# Stress threshold for faulted partial half-loops on (001)

A faulted half-loop in a strained (001) layer gains energy by relieving stress and pays for the stacking fault it leaves behind. Both terms grow with the swept area. Their balance therefore sets a stress threshold:

$$|s|^{*}=\frac{\gamma}{S\,b_p},\qquad S=\begin{cases}\sqrt2/3 & \text{tension, 90° partial leads}\\ \sqrt2/6 & \text{compression, 30° partial leads}\end{cases}$$

Here $\gamma$ is the fault energy per area, $b_p$ the length of the partial Burgers vector, and $S$ the Schmid factor. The two values of $S$ are 0.471 and 0.236.

## Premises and conventions

- The layer is a diamond-structure crystal with cubic lattice parameter $a$. Slip directions and lengths are those of the unstrained crystal.
- The stress is uniform and biaxial, $\sigma=\mathrm{diag}(s,s,0)$ in the cube axes. Tension has $s>0$, compression $s<0$.
- A half-loop is a semicircle of radius $R$ on a {111} plane, with its diameter on the free surface. It lies wholly inside the layer.
- The fault is a single intrinsic fault with $\gamma>0$.
- The energy of the dislocation line is $\pi R\,K\ln(R/\rho)$ for $R\ge\rho$, with constants $K>0$ and $\rho>0$.

The last form can also hold a surface step. A step energy $\lambda$ per length adds $2R\lambda$, and

$$\pi RK\ln\frac{R}{\rho}+2R\lambda=\pi RK\ln\frac{R}{\rho'},\qquad \rho'=\rho\,e^{-2\lambda/(\pi K)} .$$

The step thus changes the value of $\rho$ and leaves the form intact.

Take the glide plane with normal $n=[111]/\sqrt3$. The other {111} planes follow by 90° rotations about [001], which leave $\sigma$ unchanged. "Upper" means the side towards which $n$ points, and $u$ is the displacement of the upper half relative to the lower half.

## Step 1: which displacements make a fault

The lattice vector $\tfrac a2[110]$ leads from one (111) lattice plane to the next. Removing its component along $n$ leaves the in-plane offset

$$\delta_1=\tfrac a2[110]-\tfrac a3[111]=\tfrac a6[11\bar2].$$

Adding in-plane lattice vectors gives two equivalent offsets:

$$\delta_2=\tfrac a6[\bar211],\qquad \delta_3=\tfrac a6[1\bar21].$$

All three have length $b_p=a/\sqrt6$.

In the diamond structure a second atom sits at $\tfrac a4[111]$ above each lattice point, at a height $\sqrt3a/4$. The lattice planes are $a/\sqrt3$ apart, so a narrow gap remains between this atom and the next lattice plane:

$$\frac{a}{\sqrt3}-\frac{\sqrt3\,a}{4}=\frac{\sqrt3\,a}{12}.$$

Slip is taken to occur in this narrow gap. Put an atom of the lower face at in-plane position 0. The atoms of the upper face are then at $\delta_1$, up to in-plane lattice vectors. Two kinds of shift have to be distinguished:

- **Shift by $+\delta_i$.** The upper atoms move to $2\delta_1$. Since $3\delta_1$ is a lattice vector, this is equivalent to $-\delta_1$. The in-plane distance to the nearest lower atoms is still $b_p$, so the bond length $\sqrt{a^2/6+a^2/48}=\sqrt3a/4$ is kept. This is the intrinsic fault.
- **Shift by $-\delta_i$.** The upper atoms move to 0, directly above lower atoms. Their distance is $\sqrt3a/12$, one third of a bond length. This shift does not produce the intrinsic fault and is excluded by the premises.

A leading partial must therefore have $u=\delta_1$, $\delta_2$ or $\delta_3$. The reversed vectors are not available to it. This is why tension and compression differ.

The glide plane meets the surface along $[1\bar10]$, and a misfit segment at the bottom of an extended loop has the same direction. The vector $\delta_1$ is perpendicular to it, which defines the 90° partial. For $\delta_2$ and $\delta_3$ the cosine of the acute angle is $\sqrt3/2$, which defines the 30° partials.

## Step 2: work done by the stress

When the upper half moves by $u$, the stress does the work $w=n\cdot\sigma u$ per swept area. With $\sigma n=\tfrac{s}{\sqrt3}[110]$,

$$w(\delta_1)=\frac{s}{\sqrt3}\cdot\frac a6(1+1)=\frac{s\,a}{3\sqrt3},$$

$$w(\delta_2)=w(\delta_3)=\frac{s}{\sqrt3}\cdot\frac a6(-2+1)=-\frac{s\,a}{6\sqrt3}.$$

The sign of $s$ selects the leading partial:

| Stress | Leading partial with $w>0$ | $w$ | $S=w/(\lvert s\rvert b_p)$ |
|---|---|---|---|
| tension | 90° ($\delta_1$) | $\lvert s\rvert a/(3\sqrt3)$ | $\sqrt2/3$ |
| compression | 30° ($\delta_2$ or $\delta_3$) | $\lvert s\rvert a/(6\sqrt3)$ | $\sqrt2/6$ |

In both cases the resolved shear stress on the partial is $\tau_p=S|s|$, and $w=\tau_pb_p$.

## Step 3: energy of the half-loop

The semicircle has area $\pi R^2/2$. Each unit of area releases $\tau_pb_p$ and costs $\gamma$. The net drive per area is

$$f=\tau_pb_p-\gamma=S|s|b_p-\gamma ,$$

and the energy of the half-loop is

$$E(R)=\pi RK\ln\frac R\rho-\frac{\pi R^2}{2}f .$$

Its derivative is

$$\frac{dE}{dR}=\pi\left[K\left(1+\ln\frac R\rho\right)-Rf\right].$$

**Case $f\le0$.** For every $R\ge\rho$ the logarithm is non-negative and $-Rf\ge0$. Hence $dE/dR\ge\pi K>0$. A half-loop of any such size lowers its energy by shrinking, and there is no critical radius.

**Case $0<f<K/\rho$.** Call the square bracket $g(R)$.

1. At the lower end, $g(\rho)=K-\rho f>0$.
2. For large $R$ the linear term wins over the logarithm, so $g\to-\infty$.
3. The second derivative $g''=-K/R^2$ is negative, so $g$ is concave and crosses zero once.

The crossing is a maximum of $E$. It defines the critical radius $R_c$, beyond which the half-loop grows with falling energy:

$$R_c=\frac{K}{f}\left(1+\ln\frac{R_c}{\rho}\right).$$

## Step 4: the threshold

Since $R_c>\rho$, the bracket in the last equation exceeds 1, and

$$R_c>\frac Kf .$$

As $f\to0^+$ the right side grows without bound, and $R_c$ diverges with it. The threshold is $f=0$, which gives

$$|s|^{*}=\frac{\gamma}{S\,b_p}=\begin{cases}3\sqrt3\,\gamma/a & \text{tension}\\ 6\sqrt3\,\gamma/a & \text{compression.}\end{cases}$$

The constants $K$ and $\rho$ have dropped out. They set the size of $R_c$ above the threshold, but not the threshold itself. For the same $\gamma$ and $a$, compression needs twice the stress.

## Step 5: what the trailing partial changes

The threshold belongs to the faulted half-loop. A trailing partial can remove the fault. In compression, let $\delta_2$ lead and let the second shift be $-\delta_1$. This shift starts from the faulted stacking, and the sum of both is a lattice vector:

$$\delta_2-\delta_1=\tfrac a2[\bar101].$$

The perfect stacking is restored. The trailing 90° partial is driven by the stress and by the fault energy it recovers. The two drives add up to

$$\left(\frac{|s|a}{6\sqrt3}-\gamma\right)+\left(\frac{|s|a}{3\sqrt3}+\gamma\right)=\frac{|s|a}{2\sqrt3}.$$

The fault energy cancels, and the sum is positive for every $|s|>0$. A layer below $|s|^{*}$ is thus closed to growth of faulted half-loops, but perfect half-loops still have a positive drive per area.

## Step 6: from strain to stress

Let $\varepsilon$ be the magnitude of the in-plane elastic strain. For a free surface in linear elasticity, $\sigma_{zz}=0$ fixes the normal strain at $-2C_{12}/C_{11}$ times the in-plane strain. Inserting this into Hooke's law for $\sigma_{xx}$ gives

$$|s|=M\varepsilon,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

The threshold strain is $\varepsilon^{*}=|s|^{*}/M$.

## Illustration: compressed Ge on Si(001)

The compiled elastic constants of Ge are $C_{11}=$ 129 GPa and $C_{12}=$ 48 GPa (Råsander 2015). They give $M=$ 141 GPa.

The remaining parameters are assumed, so the results are those of a model layer:

- initial compressive strain: 4 %
- lattice parameter: $a=$ 0.57 nm
- fault energy: $\gamma=$ 0.07 J/m²
- line-energy constant: $K=$ 1.7 eV/nm
- cut-off radius: $\rho=$ 0.2 nm

The partial Burgers vector has length $b_p=$ 0.233 nm. With the 30° partial leading, the threshold is

$|s|^{*}=$ 1.28 GPa, or $\varepsilon^{*}=$ 0.903 %.

The initial stress of 5.65 GPa lies above it. The table follows the layer as its elastic strain falls. A semicircle on (111) reaches the depth $R\sqrt{2/3}$, because the plane makes an angle with (001) whose cosine is $1/\sqrt3$. The last column is therefore the smallest layer thickness that holds the critical half-loop.

| $\varepsilon$ (%) | $\lvert s\rvert$ (GPa) | $f$ (J/m²) | $R_c$ (nm) | Depth (nm) |
|---|---|---|---|---|
| 4 | 5.65 | 0.240 | 4.72 | 3.86 |
| 2 | 2.83 | 0.0850 | 17.5 | 14.3 |
| 1.2 | 1.70 | 0.0230 | 83.3 | 68.0 |
| 1 | 1.41 | 0.00749 | 303 | 247 |
| 0.8 | 1.13 | −0.00801 | none | none |

The critical radius rises as the strain approaches $\varepsilon^{*}$, and in the last row the drive is negative. When the mean elastic strain has fallen to $\varepsilon^{*}$, 77.4 % of the initial strain has been relieved. From there on, faulted half-loops in this model layer lower their energy by shrinking.

All three curves flatten towards the same threshold strain $\varepsilon^{*}$ at large $R_c$, although each has a different line-energy constant $K$. They show the compressive strain at which a faulted half-loop of radius $R_c$ is critical, for the assumed $K$ and for half and twice that value, with $\gamma=$ 0.07 J/m², $a=$ 0.57 nm, $\rho=$ 0.2 nm and the elastic constants of Ge held fixed. At a given strain above the threshold, a larger $K$ gives a larger critical radius.

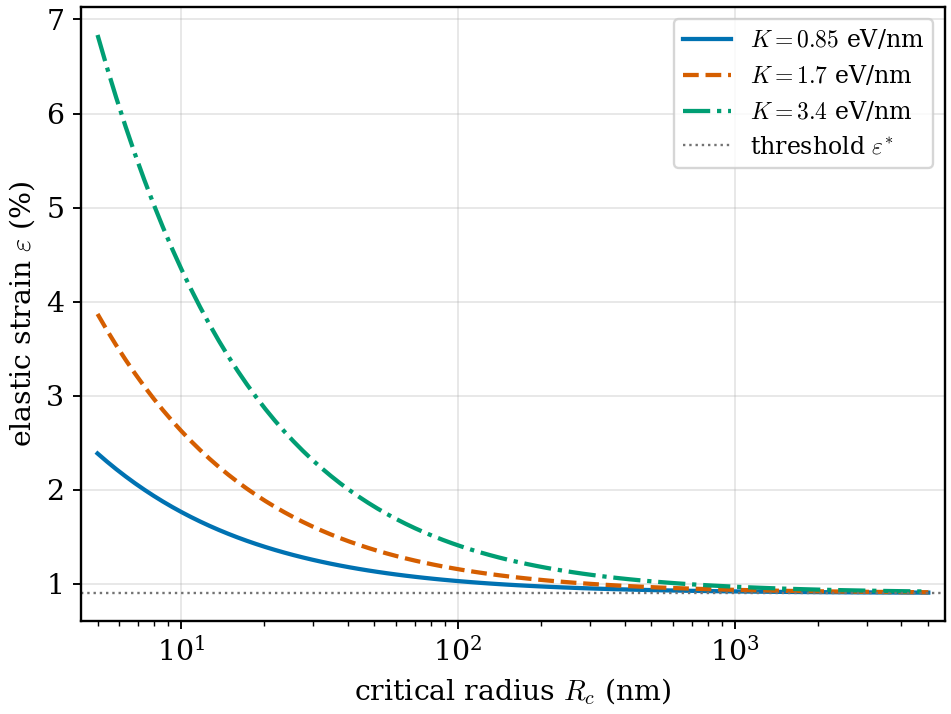

